Luttinger's theorem from flux insertion, worked out on rings of three sites

Model and conventions

The model is a conducting oxide on a simple cubic lattice of N_c = L_x L_y L_z cells with periodic boundaries. Each cell carries three t₂g orbitals, xy, yz and zx. An electron hops with amplitude −t between equal orbitals of neighbouring cells that lie in the plane of the orbital. The interaction is the same in every cell and conserves the number of electrons of each spin in that cell; the Hubbard term U n↑n↓ is an example. The assumed parameters are t = 0.25 eV, U = 2 eV, a lattice constant a = 0.4 nm and a bulk filling of n = 1 electron per cell. All numbers below are results of this model. The formulas hold for any t > 0 and U > 0.

Wave numbers are in units of 1/a unless a unit is given, and ħ = 1. Write L for L_x. The operator T translates by one cell along +x, and its eigenvalue is written e^(−iP), so that the crystal momentum P is defined modulo 2π. The plane wave created by c†(k) = L^(−1/2) Σ_x e^(ikx) c†(x) has P = k, and along x it has the band energy ε(k) = −2t cos k.

A flux φ that acts on spin ↑ alone multiplies every ↑ hop in the +x direction by e^(−iφ/L) and the reverse hop by the complex conjugate. For ↑ electrons it turns ε(k) into ε(k + φ/L). One flux quantum is φ = 2π. Statements for spin ↓ follow by exchanging the labels.

Question 1. Show that one flux quantum for spin ↑ changes the crystal momentum by 2πN↑/L, where N↑ is the number of ↑ electrons.

Solution. Start in a ground state of H(0) that is an eigenstate of T with momentum P, and raise φ from 0 to 2π. The phase factor is the same on every bond along x. Hence H(φ) commutes with T at each instant, and the state keeps the eigenvalue e^(−iP).

The final state Ψ evolves under H(2π), so a gauge transformation is needed before it can be compared with the states of H(0). Let ρ_x be the number of ↑ electrons in the plane of cells with coordinate x = 0, …, L − 1, and define

G = exp[(2πi/L) Σ_x x ρ_x].

Conjugation with G multiplies an ↑ creation operator at x by e^(2πix/L). A hop along +x therefore gains the factor e^(2πi/L), which cancels the flux factor at φ = 2π. This includes the bond from L − 1 to 0, because e^(2πi) = 1. The interaction conserves each ρ_x and commutes with G. Thus

G H(2π) G⁻¹ = H(0).

A translation turns Σ xρ_x into Σ xρ_x − N↑ + Lρ_0. The last term drops out of the exponential, since ρ_0 has integer eigenvalues, and so

T G T⁻¹ = e^(−2πiN↑/L) G.

Applied to Ψ, this shows that GΨ, the final state in the original gauge, has a momentum that differs from P by

ΔP ≡ 2πN↑/L (mod 2π).   (1)

The derivation uses translation invariance and the conservation of the ↑ count by the interaction in each cell. The strength of the interaction does not enter.

Question 2. Keep one row of three cells along x, with the xy orbital alone, one ↑ electron, one ↓ electron and the Hubbard interaction. Find the spectrum at every flux and follow the ground state from φ = 0 to φ = 2π.

Solution. This is the smallest Hubbard ring that tests (1) with its sign. Two electrons are the fewest on which U acts, and L = 3 is the shortest ring on which the shifts +2π/L and −2π/L differ modulo 2π.

The allowed wave numbers are 0 and ±2π/3, with band energies −2t and t. The nine states fall into three sectors of given P. Label the three states of a sector by the wave number q of the ↓ electron:

|q⟩ = c†↑(P − q) c†↓(q) |vac⟩.

Their kinetic energies are ε(P − q + φ/3) + ε(q). With the abbreviations

κ = P + φ/3,   τ = 2t cos(κ/2),

these become

e_q = −2τ cos(q − κ/2).

The on-site interaction scatters between any two states of the sector with the amplitude U/3, so the Hamiltonian matrix is

h(q, q′) = e_q δ(q, q′) + U/3.   (2)

It depends on P and φ through the single combination κ. The matrix of the sector P at φ = 2π is therefore the matrix of the sector P + 2π/3 at φ = 0. This is (1) for N↑ = 1 and L = 3, read off directly.

The three e_q have the sum 0, the sum of pair products −3τ² and the product −2τ³ cos(3κ/2). Hence

D(E) = Π_q (E − e_q) = E³ − 3τ²E + 2τ³ cos(3κ/2).

The interaction in (2) has rank one, which gives det(E − h) = D(E) − (U/3) D′(E). The levels obey

E³ − UE² − 3τ²E + Uτ² + 2τ³ cos(3κ/2) = 0.   (3)

Substitute E = U/3 − 2r cos θ with r = √(τ² + U²/9). The identity 4cos³θ − 3cos θ = cos 3θ reduces (3) to

cos 3θ = [τ³ cos(3κ/2) − U³/27]/r³.

With θ chosen between 0 and π/3, the levels in ascending order are

E_j(κ) = U/3 − 2r cos(θ − 2πj/3),   j = 0, 1, 2.   (4)

At the two ends of the path the cubic factorises. For κ = 0, where τ = 2t, it reads

(E − 2t)[E² + (2t − U)E − 2Ut − 8t²] = 0,

and the lowest level is

E_0(0) = (U − 2t − R)/2,   R = √(U² + 4Ut + 36t²).   (5)

For κ = 2π/3, where τ = t, it reads

(E + t)[E² − (U + t)E + Ut − 2t²] = 0.

The lower root of the quadratic is [U + t − √(U² − 2Ut + 9t²)]/2. It lies above −t, because (U + 3t)² exceeds the radicand by 8Ut. Therefore

E_0(2π/3) = −t.   (6)

Equation (3) is even in κ, so at zero flux the sectors P = ±2π/3 have the same levels. Since R > U + 2t, (5) gives E_0(0) < −2t, which is below (6). The ground state thus has P = 0.

For 0 < κ < 2π/3 the three e_q are distinct, since two of them coincide just when τ or sin(3κ/2) vanishes. Equation (3) can then be written (U/3) Σ_q 1/(E − e_q) = 1. It has one root between each pair of neighbouring poles and one above the highest pole. Together with the factorised forms, this shows that E_0 is nondegenerate within its sector along the whole path. By the adiabatic theorem, a slowly inserted flux carries the ground state along E_0(φ/3).

Equation (4) gives the two lowest levels of the sector P = 0:

φ = 0:      E_0 = -0.686 eV,   E_1 = 0.500 eV
φ = π/2:    E_0 = -0.638 eV,   E_1 = 0.448 eV
φ = π:      E_0 = -0.514 eV,   E_1 = 0.335 eV
φ = 3π/2:   E_0 = -0.371 eV,   E_1 = 0.237 eV
φ = 2π:     E_0 = -0.250 eV,   E_1 = 0.181 eV

At φ = π the sector P = −2π/3 has κ = −π/3 and hence the same lowest energy as the sector P = 0. The two levels cross without mixing, because T is conserved. The ring therefore ends in an excited state of H(0), with momentum 2π/3 and an excitation energy of 0.436 eV.

The plot below shows the lowest level E_0(P + φ/3) of each of the three sectors against the flux, from (4) with t = 0.25 eV and U = 2 eV. The level with P = 0 rises from the ground-state energy, crosses the level with P = −2π/3 at φ = π and ends at −t, where the level with P = 2π/3 began. One flux quantum thus restores the set of energies but moves each sector to the place of the next, as (1) requires.

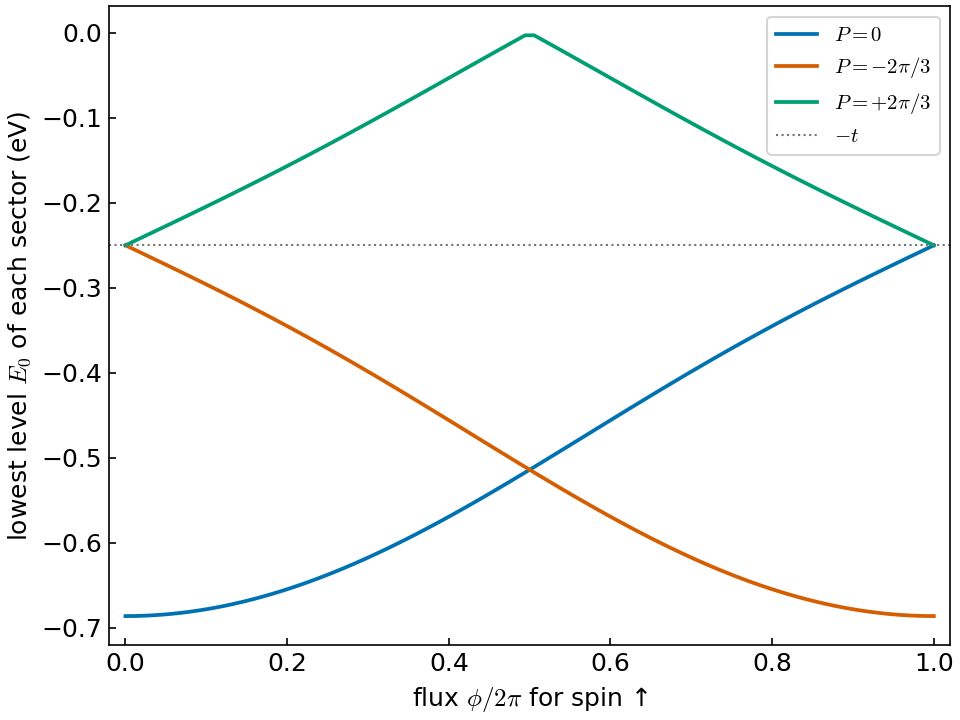

Question 3. On a ring, define the Fermi count N_F↑ as the number of wave numbers whose ↑ occupation in the ground state exceeds 1/2. Find it for the Hubbard ring and compare 2πN_F↑/3 with the momentum shift.

Solution. At κ = 0 the odd combination of |2π/3⟩ and |−2π/3⟩ is the eigenstate with energy 2t. The ground state lies in the space of |0⟩ and the even combination. In that space (2) has the diagonal elements −4t + U/3 and 2t + 2U/3 and the off-diagonal element √2 U/3. The diagonal elements differ by 6t + U/3 and the eigenvalues differ by R. The weight of |0⟩ in the lower eigenvector is therefore

p = [1 + (6t + U/3)/R]/2.   (7)

The ↑ occupations are

n↑(0) = p = 0.877,   n↑(±2π/3) = (1 − p)/2 = 0.0614.

Because (18t + U)² − R² = 288t² + 32Ut is positive, the ratio (6t + U/3)/R exceeds 1/3. Thus p > 2/3 and (1 − p)/2 < 1/6 for every U. The interaction lowers the step in the occupation from 1 to (3p − 1)/2 = 0.816, but the step stays between the same wave numbers. It follows that

N_F↑ = 1,   2πN_F↑/3 = 2π/3 ≡ ΔP.

The momentum shift counts the wave numbers inside the step. It does not measure the weight p that they hold.

The final state can be written down as well. At κ = 2π/3 the states q = 0 and q = 2π/3 both have the kinetic energy −t. Their difference is annihilated by the interaction in (2), so it is the eigenvector of (6). In the original gauge it is, up to a phase,

GΨ = [c†↑(2π/3) c†↓(0) − c†↑(0) c†↓(2π/3)] |vac⟩/√2.

The first term is the ↑ Fermi sea displaced by one step of the grid. The second is the displaced ↓ sea, which the interaction mixes in. Both seas have the Fermi count 1, so both terms carry the total momentum 2π/3.

Question 4. Add one local spin 1/2 to each cell, coupled to the conduction-electron spin s of that cell by J S·s, with an assumed J = 0.5 eV. Find the form that (1) takes, and solve the three-site ring with one electron in the sector of total spin projection −1. The formulas are to hold for any J > 0.

Solution. The spin-flip term c†↑ c↓ S⁻ changes N↑, but it conserves the integer n↑ + S^z + 1/2 in each cell. Use this count in ρ_x. The local spins do not hop, so each step of Question 1 goes through and gives

ΔP ≡ 2πQ↑/L (mod 2π),   Q↑ = N↑ + N⇑,   (8)

where N⇑ is the number of local spins that point up. Likewise Q↓ = N↓ + N⇓.

The sector asked for has Q↑ = 1 and Q↓ = 3. Either the electron is ↑ and all local spins are down, or the electron is ↓ and one local spin is up. With S⁺(k) = 3^(−1/2) Σ_x e^(ikx) S⁺_x, the four states of momentum P are

|A⟩ = c†↑(P) |⇓⇓⇓⟩,   |q⟩ = c†↓(q) S⁺(P − q) |⇓⇓⇓⟩.

Their kinetic energies are ε(κ) and ε(q), again with κ = P + φ/3. The exchange energy is J/4, except when the electron forms a singlet with the local spin on its own site, where it is −3J/4. The sector contains one such singlet state,

|σ⟩ = [|A⟩ − 3^(−1/2) Σ_q |q⟩]/√2.

The Hamiltonian is therefore the diagonal kinetic energy plus J/4 − J|σ⟩⟨σ|. It depends on P and φ through κ alone. One flux quantum thus maps the sector P onto the sector P + 2π/3, in agreement with (8).

Write E = J/4 + w. An eigenvector that overlaps |σ⟩ has components proportional to σ_i/(d_i − w), where σ_i are the components of |σ⟩ and d_i the kinetic energies. Projecting it on |σ⟩ gives

(J/2) [1/(ε(κ) − w) + (1/3)/(−2t − w) + (2/3)/(t − w)] = 1.   (9)

As w rises from −∞ to −2t, the left side rises monotonically from 0 to ∞. There is thus one level below −2t at every κ. It is the lowest level of its sector and is nondegenerate, so a slow flux follows it.

At κ = 0, (9) reduces to w² + (t + J)w − 2t² = 0. At κ = 2π/3 the left side of this quadratic gains the term 3Jt/2. The lowest roots are

w(0) = −[t + J + √((t + J)² + 8t²)]/2 = −0.890 eV,

w(2π/3) = −[t + J + √((t + J)² + 8t² − 6Jt)]/2 = −0.655 eV.

The first is the lower one, and (9) is even in κ, so the ground state has P = 0.

Let W be the weight of |A⟩, which is the mean number of ↑ conduction electrons. Put η = (w + 2t)/(w − t), evaluated with the root for the κ in question; it lies between 0 and 1. Normalising the eigenvector gives

W(0) = 3/(4 + 2η²) = 0.708,

W(2π/3) = 3η²/(1 + 5η²) = 0.0764.   (10)

In the ground state an ↑ conduction electron has k = 0, so n↑(0) = W(0) and n↑(±2π/3) = 0. By (10), W(0) lies between 1/2 and 3/4 for every J. The Fermi count is therefore N_F↑ = 1. It equals Q↑ and exceeds the mean number of ↑ conduction electrons; the remainder 1 − W(0) = 0.292 is the mean number of local spins that point up.

The limit J → 0, taken after the adiabatic insertion, isolates the part of the local spins. In this limit w → −2t and η → 0, and the final state tends to c†↓(0) S⁺(2π/3) |⇓⇓⇓⟩. The conduction electron ends at k = 0, and the local spins carry the whole shift 2π/3.

Question 5. Derive the general theorem for a Fermi liquid and compare it with the two rings.

Solution. Two premises are added to those of Question 1.

(i) The ground state keeps the translation symmetry of the lattice and is a sea of quasiparticles, with N_Fs occupied points of the k grid for spin s, summed over all bands. The momentum of a low-lying excitation is the sum of the wave numbers of its quasiparticles minus that of its holes.

(ii) One flux quantum for spin s moves every quasiparticle of that spin from k_x to k_x + 2π/L_x and leaves the other sea in place.

Consider a line of grid points parallel to k_x, and on it a run of m consecutive occupied points that begins at k_1. The displacement creates a hole at k_1 and a quasiparticle at k_1 + 2πm/L_x. Both lie at the Fermi surface, and together they carry the momentum 2πm/L_x. A completely filled line is unchanged; counting its L_x points adds 2π, which is zero modulo 2π. The sum over all runs and bands is

ΔP ≡ 2πN_Fs/L_x (mod 2π).   (11)

Equations (1) and (11) describe the same state, so N_s − N_Fs is a multiple of L_x. Flux along y and along z shows that it is also a multiple of L_y and of L_z. Choose the three lengths pairwise coprime. The difference is then a multiple of their product N_c.

In d dimensions, with cell volume v, each grid point occupies the volume (2π)^d/(N_c v) of reciprocal space, here in physical units. The Fermi volume V_Fs thus fills the fraction ν_s = N_Fs/N_c of the Brillouin zone. Dividing by N_c, and passing to large lattices of this kind at fixed density n_s = N_s/N_c, gives Luttinger's theorem:

ν_s = V_Fs v/(2π)^d ≡ n_s (mod 1).   (12)

For a Kondo lattice that satisfies (i) and (ii), equation (8) replaces (1), and Q_s/N_c replaces n_s. With one spin 1/2 per cell, Q↑ + Q↓ = (n + 1)N_c, and Q↑ − Q↓ is twice the total spin projection. Without magnetisation, therefore,

ν_s ≡ (n + 1)/2 (mod 1).   (13)

On the rings, the Fermi counts were found from the ground states without using (i) or (ii). They compare with the theorem for d = 1 and N_c = 3 as follows.

Hubbard ring, either spin: ν_s = 1/3 and n_s = 1/3 for every U. This agrees with (12), although the occupation inside the step is reduced to 0.877.

Kondo ring, spin ↑: ν↑ = 1/3 and Q↑/N_c = 1/3 for every J. The density of ↑ conduction electrons is W(0)/3 = 0.236, so a count that omitted the local spins would fail.

Kondo ring, spin ↓: the ↓ occupations add up to 1 − W(0), which is below 1/2, so ν↓ = 0. Here Q↓/N_c = 1. The two sides differ by one whole zone, as the clause "mod 1" allows.

Question 6. Apply the theorem to the three t₂g bands without magnetisation, first on a lattice of 3 × 4 × 5 cells and then in the bulk. Assume that (i) and (ii) hold.

Solution. The finite lattice has N_c = 60 cells and N↑ = 30. Division of N↑ by the three lengths leaves the remainders 0, 2 and 0. By (1), the momentum shifts for flux along x, y and z are 0, π and 0. Among the integers from 0 to N_c − 1, the one with these remainders is 30. Hence N_F↑ ≡ 30 modulo 60, and ν↑ ≡ 1/2 (mod 1).

In the bulk without interaction, the xy band has the energy −2t(cos k_x + cos k_y), and the other two bands follow by permuting the axes. The Fermi surface consists of three cylinders. By cubic symmetry each encloses the same fraction f = 1/6 of the zone for each spin.

With interaction, suppose that three sheets related by cubic symmetry remain. Then (12) requires 3f ≡ 1/2 (mod 1), which allows f = 1/6, 1/2 or 5/6. If f varies continuously as the interaction is switched on, it cannot move between these values and stays at 1/6. The zone volume is (2π/a)³ = 3880 nm⁻³, so the Fermi volume for each spin is

V_Fs = (1/2)(2π/a)³ = 1940 nm⁻³.

The cross-section of each sheet, averaged along its axis, is

A_F = (1/6)(2π/a)² = 41.1 nm⁻².

Neither value depends on t or U. If one local spin 1/2 per cell is added and (i) and (ii) still hold, (13) gives ν_s ≡ 0 (mod 1). The local spins then change the Fermi volume for each spin by half a zone, 1940 nm⁻³, modulo whole zones.